# Length of the velocity-saturated region

When the lateral field at the drain end of a channel exceeds the saturation field $E_{\rm sat}$, the electrons cross the last stretch of the channel at constant velocity. We derive the length $\Delta L$ of this stretch and the peak field in it for a silicon-on-insulator transistor.

## Conventions

The transistor has an n-channel of length $L$ and width $W$ and is in a steady state. The film has thickness $t$, permittivity $\varepsilon_s$ and acceptor density $N_A$. The gate oxide has thickness $t_{\rm ox}$, permittivity $\varepsilon_{\rm ox}$ and capacitance per area $C_{\rm ox}=\varepsilon_{\rm ox}/t_{\rm ox}$. Units are SI, and $q>0$ is the elementary charge.

The depth $x$ runs from the gate-oxide interface ($x=0$) to the buried oxide ($x=t$). The coordinate $y$ runs from the source ($y=0$) to the drain ($y=L$), and a prime means $d/dy$. The gate voltage $V_{GS}$ and the drain voltage $V_{DS}$ are referred to the source; $V_{FB}$ is the flat-band voltage.

The electrostatic potential is $\psi(x,y)$. At the surface we write $\psi(0,y)=\psi_0+V(y)$, with $\psi_0$ its value at the source end. The lateral field points toward the source and has magnitude $E=V'$, so the electrons drift toward $+y$.

## Premises

1. The film is fully depleted and has uniform charge density $-qN_A$. The electrons form a sheet at $x=0$ with charge $-Q(y)$ per area, $Q>0$.
2. The field in the gate oxide is normal to the interface. No flux enters the buried oxide: $\partial\psi/\partial x=0$ at $x=t$.
3. At each $y$ the potential in the film is a quadratic function of $x$.
4. Transport is by drift, without generation or recombination, so the current $I=WQv$ is independent of $y$. The velocity follows the local field with a constant mobility $\mu$:
$$v=\begin{cases}\dfrac{\mu E}{1+E/E_{\rm sat}}, & E\le E_{\rm sat},\\ v_{\rm sat}, & E\ge E_{\rm sat}.\end{cases}$$
Continuity of $v$ fixes $E_{\rm sat}=2v_{\rm sat}/\mu$.
5. The channel is divided at the point $y=L_s$ where $E=E_{\rm sat}$. In the gradual region, $y<L_s$, the term $\partial^2\psi/\partial y^2$ is dropped from Poisson's equation. In the saturated region, $y>L_s$, it is kept. The regions are joined along the electron sheet by continuity of $V$ and $E$; no matching is imposed below the sheet.
6. The channel ends at an abrupt source and an abrupt drain that take up no voltage: $V(0)=0$ and $V(L)=V_{DS}$.

Define
$$\Delta L=L-L_s,\qquad V_{D\rm sat}=V(L_s).$$
Thus $V_{D\rm sat}$ is the channel potential at the saturation point, at the drain voltage actually applied.

## Step 1. Charge balance across the film

By premise 1, Poisson's equation in the film is
$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}=\frac{qN_A}{\varepsilon_s}.$$
Let $F(y)=-\partial\psi/\partial x$ at $x=0^+$ be the vertical field just below the sheet, and let $\bar\psi(y)=t^{-1}\int_0^t\psi\,dx$ be the depth average of the potential. Integrate over $0<x<t$. The vertical field vanishes at $x=t$ by premise 2, so
$$F+t\,\bar\psi''=\frac{qN_At}{\varepsilon_s}.\tag{1}$$

The displacement arriving from the gate is $C_{\rm ox}(V_{GS}-V_{FB}-\psi_0-V)$. Gauss's law across the sheet gives
$$\varepsilon_sF=C_{\rm ox}(V_{GS}-V_{FB}-\psi_0-V)-Q.\tag{2}$$

Define the threshold voltage and the gate overdrive by
$$V_T=V_{FB}+\psi_0+\frac{qN_At}{C_{\rm ox}},\qquad V_{GT}=V_{GS}-V_T,$$
and take $V_{GT}>0$. Eliminating $F$ between (1) and (2) gives
$$\varepsilon_st\,\bar\psi''=Q-C_{\rm ox}(V_{GT}-V).\tag{3}$$

## Step 2. The gradual region

By premise 5 the left side of (3) is dropped for $y<L_s$, which leaves $Q=C_{\rm ox}(V_{GT}-V)$. Premise 4 then reads
$$I\left(1+\frac{V'}{E_{\rm sat}}\right)=W\mu C_{\rm ox}(V_{GT}-V)\,V'.\tag{4}$$
Solved for the field, this is $E=I/(W\mu Q-I/E_{\rm sat})$. As $V$ rises along the channel, $Q$ falls and $E$ rises, so the field first reaches $E_{\rm sat}$ at the drain end of this region.

Integrate (4) from $0$ to $L_s$:
$$I\left(L_s+\frac{V_{D\rm sat}}{E_{\rm sat}}\right)=W\mu C_{\rm ox}\left(V_{GT}-\frac{V_{D\rm sat}}{2}\right)V_{D\rm sat}.$$
At $y=L_s$ the velocity is $v_{\rm sat}=\mu E_{\rm sat}/2$, so the same current is
$$I=\tfrac12W\mu E_{\rm sat}Q_s,\qquad Q_s=C_{\rm ox}(V_{GT}-V_{D\rm sat}).\tag{5}$$
Eliminating $I$ gives
$$(V_{GT}-V_{D\rm sat})(E_{\rm sat}L_s+V_{D\rm sat})=(2V_{GT}-V_{D\rm sat})V_{D\rm sat}.$$
The terms in $V_{D\rm sat}^2$ cancel, and
$$V_{D\rm sat}=\frac{V_{GT}\,E_{\rm sat}L_s}{V_{GT}+E_{\rm sat}L_s}.\tag{6}$$
Hence $V_{D\rm sat}<V_{GT}$ and $Q_s>0$. Saturation sets in when $L_s=L$, at the drain voltage
$$V_0=\frac{V_{GT}\,E_{\rm sat}L}{V_{GT}+E_{\rm sat}L}.$$

## Step 3. The equation of the saturated region

For $y>L_s$ set $v=v_{\rm sat}$; Step 4 confirms that $E\ge E_{\rm sat}$ there. Constant current and constant velocity imply constant sheet charge, $Q=Q_s$. With (5), equation (3) becomes
$$\varepsilon_st\,\bar\psi''=C_{\rm ox}(V-V_{D\rm sat}).\tag{7}$$
The charge in each slice of the film is fixed, so the gate flux lost as $V$ rises is made up by a growing lateral flux.

To close (7), express $\bar\psi$ through $V$. The quadratic of premise 3 with surface value $\psi_0+V$, slope $-F$ at $x=0$ and zero slope at $x=t$ is
$$\psi=\psi_0+V-Fx+\frac{Fx^2}{2t}.$$
Its depth average is
$$\bar\psi=\psi_0+V-\frac{Ft}{2}+\frac{Ft}{6}=\psi_0+V-\frac{Ft}{3}.$$
At constant $Q$, equation (2) gives $F''=-C_{\rm ox}V''/\varepsilon_s$. Therefore
$$\bar\psi''=\left(1+\frac{C_{\rm ox}t}{3\varepsilon_s}\right)V''.$$
Insert this in (7) and divide by $C_{\rm ox}$:
$$l^2\,V''=V-V_{D\rm sat},\qquad l^2=\frac{\varepsilon_s}{\varepsilon_{\rm ox}}\,t\,t_{\rm ox}+\frac{t^2}{3}.\tag{8}$$

The characteristic length $l$ is fixed by the two thicknesses and the permittivity ratio; it contains neither the bias, the doping nor $L$. The term $t^2/3$ comes from the variation of the lateral field with depth. For $t\ll3(\varepsilon_s/\varepsilon_{\rm ox})t_{\rm ox}$, equation (8) reduces to $l=\sqrt{(\varepsilon_s/\varepsilon_{\rm ox})\,t\,t_{\rm ox}}$.

## Step 4. Potential, length and peak field

Put $s=y-L_s$. The general solution of (8) is
$$V-V_{D\rm sat}=A\cosh\frac{s}{l}+B\sinh\frac{s}{l}.$$
Continuity of $V$ at $s=0$ gives $A=0$. Continuity of the field gives $B/l=E_{\rm sat}$. Hence
$$V=V_{D\rm sat}+lE_{\rm sat}\sinh\frac{s}{l},\qquad E=E_{\rm sat}\cosh\frac{s}{l}.\tag{9}$$
Since $\cosh(s/l)\ge1$, the field stays at or above $E_{\rm sat}$, as Step 3 required.

At the drain, $s=\Delta L$ and $V=V_{DS}$ by premise 6. Inverting the first of equations (9) gives the result:
$$\boxed{\;\Delta L=l\,\operatorname{arcsinh}\frac{V_{DS}-V_{D\rm sat}}{l\,E_{\rm sat}}\;}\tag{10}$$

The field increases with $s$, so its peak $E_m$ lies at the drain. Introduce the reduced excess voltage
$$z=\frac{V_{DS}-V_{D\rm sat}}{lE_{\rm sat}}.$$
The identity $\cosh^2-\sinh^2=1$ turns (9) into
$$E_m=E_{\rm sat}\sqrt{1+z^2}=\sqrt{E_{\rm sat}^2+\frac{(V_{DS}-V_{D\rm sat})^2}{l^2}}.\tag{11}$$
Thus $E_m\gg E_{\rm sat}$ is the same condition as $z\gg1$.

## Step 5. The two limits

**Near onset, $z\ll1$.** The series $\operatorname{arcsinh}z=z-z^3/6+\dots$ gives
$$\Delta L\simeq\frac{V_{DS}-V_{D\rm sat}}{E_{\rm sat}}.$$
The length is linear in the excess voltage and independent of $l$.

**High peak field, $z\gg1$.** Factor $2z$ out of the logarithm in $\operatorname{arcsinh}z=\ln\left(z+\sqrt{1+z^2}\right)$:
$$\operatorname{arcsinh}z=\ln 2z+\ln\frac{1+\sqrt{1+z^{-2}}}{2}.$$
The last term is positive. The inequalities $\sqrt{1+a}<1+a/2$ and $\ln(1+a)<a$, for $a>0$, bound it by $1/(4z^2)$. Therefore
$$0<\Delta L-l\ln 2z<\frac{l}{4z^2},\tag{12}$$
and for $E_m\gg E_{\rm sat}$
$$\Delta L\simeq l\ln\frac{2(V_{DS}-V_{D\rm sat})}{lE_{\rm sat}},\qquad E_m\simeq\frac{V_{DS}-V_{D\rm sat}}{l}.\tag{13}$$
In this limit, doubling the excess voltage doubles the peak field and adds the fixed amount $l\ln2$ to the length.

## Step 6. Dependence on the drain voltage

Equation (10) is implicit, because $V_{D\rm sat}$ depends on $L_s=L-\Delta L$ through (6). Combining the two gives the drain voltage as an explicit function of the length:
$$V_{DS}=\frac{V_{GT}E_{\rm sat}(L-\Delta L)}{V_{GT}+E_{\rm sat}(L-\Delta L)}+lE_{\rm sat}\sinh\frac{\Delta L}{l}.\tag{14}$$
Differentiate at fixed gate voltage:
$$\frac{dV_{DS}}{d\Delta L}=E_m-r^2E_{\rm sat},\qquad r=\frac{V_{GT}}{V_{GT}+E_{\rm sat}L_s}.$$
For $L_s>0$ we have $r<1$, and $E_m\ge E_{\rm sat}$, so the derivative is positive. Equation (14) therefore has one root $0\le\Delta L<L$ for each drain voltage in the interval
$$V_0\le V_{DS}<lE_{\rm sat}\sinh\frac{L}{l}.$$
This interval, with $V_{GT}>0$ and premises 1–6, is the range of validity of (10).

By (6), $V_{D\rm sat}$ increases with $L_s$, so $0<V_{D\rm sat}\le V_0$. Inserting both ends in (10) gives explicit bounds:
$$l\,\operatorname{arcsinh}\frac{V_{DS}-V_0}{lE_{\rm sat}}\le\Delta L<l\,\operatorname{arcsinh}\frac{V_{DS}}{lE_{\rm sat}}.\tag{15}$$
Both bounds approach $l\ln(2V_{DS}/lE_{\rm sat})$ when $V_{DS}$ is large compared with $V_0$ and $lE_{\rm sat}$. The growth with drain voltage thus remains logarithmic when the shift of $V_{D\rm sat}$ is included.

## Numerical illustration

Take a silicon film of thickness 50 nm with static dielectric constant 11.7 (compiled value, Ioffe Institute). The other parameters are assumed, and the results are those of this model transistor:

- gate oxide of thickness 5 nm and dielectric constant 3.9;
- channel length 400 nm and gate overdrive 1.5 V;
- mobility 400 cm²/(V s) and saturation velocity 10⁷ cm/s.

The saturation field is $E_{\rm sat}$ = 50 kV/cm. The two terms of $l^2$ in (8) are 750 nm² and 833 nm², which give $l$ = 39.8 nm and $lE_{\rm sat}$ = 0.199 V. Saturation sets in at $V_0$ = 0.857 V.

For each drain voltage, solve (14) for $\Delta L$, then take $V_{D\rm sat}$ from (6) and $E_m$ from (11).

| $V_{DS}$ (V) | $V_{D\rm sat}$ (V) | $z$ | $\Delta L$ (nm) | $l\ln2z$ (nm) | $E_m$ (kV/cm) |
|---|---|---|---|---|---|
| 1.0 | 0.827 | 0.869 | 31.3 | 22.0 | 66.2 |
| 1.5 | 0.774 | 3.65 | 79.8 | 79.1 | 189 |
| 2.0 | 0.749 | 6.29 | 101.0 | 100.7 | 318 |
| 3.0 | 0.718 | 11.5 | 124.7 | 124.7 | 576 |

At $V_{DS}$ = 3.0 V the peak field is 11.5 times $E_{\rm sat}$, and the saturated region takes up 31 % of the channel. Its length lies between the bounds (15), which are 122.2 nm and 135.6 nm. The logarithmic form falls short of it by 0.0754 nm, within the bound of 0.0756 nm set by (12).

The drain voltage runs in the plot from just above $V_0$ to 3.0 V, and $\Delta L$ from (14) is shown with the form $l\ln2z$ and the bounds (15), at fixed $V_{GT}$ = 1.5 V, $L$ = 400 nm, $l$ = 39.8 nm and $E_{\rm sat}$ = 50 kV/cm. The length rises steeply at first and then only logarithmically, staying closer to the lower bound than to the upper one. The logarithmic form falls short by 9.3 nm at 1.0 V, but by only 0.7 nm at 1.5 V, and beyond that it merges with the full result.

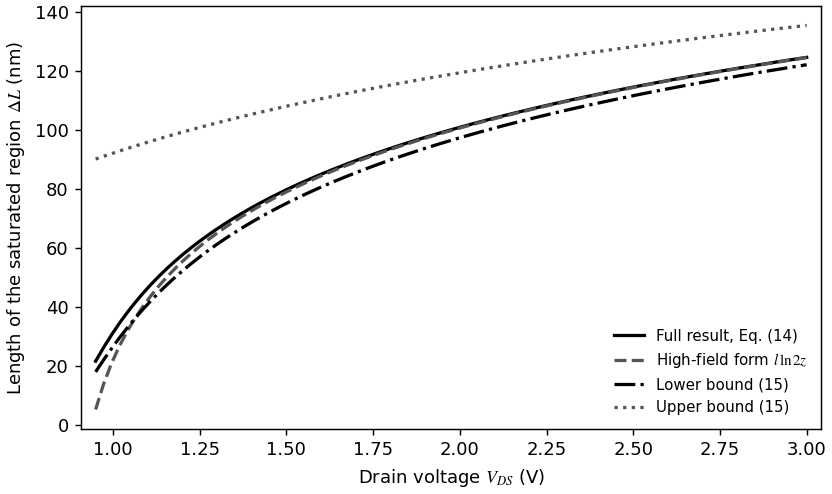

Raising the drain voltage from 2.0 V to 3.0 V multiplies the peak field by 1.81 and the length of the saturated region by the smaller factor 1.24.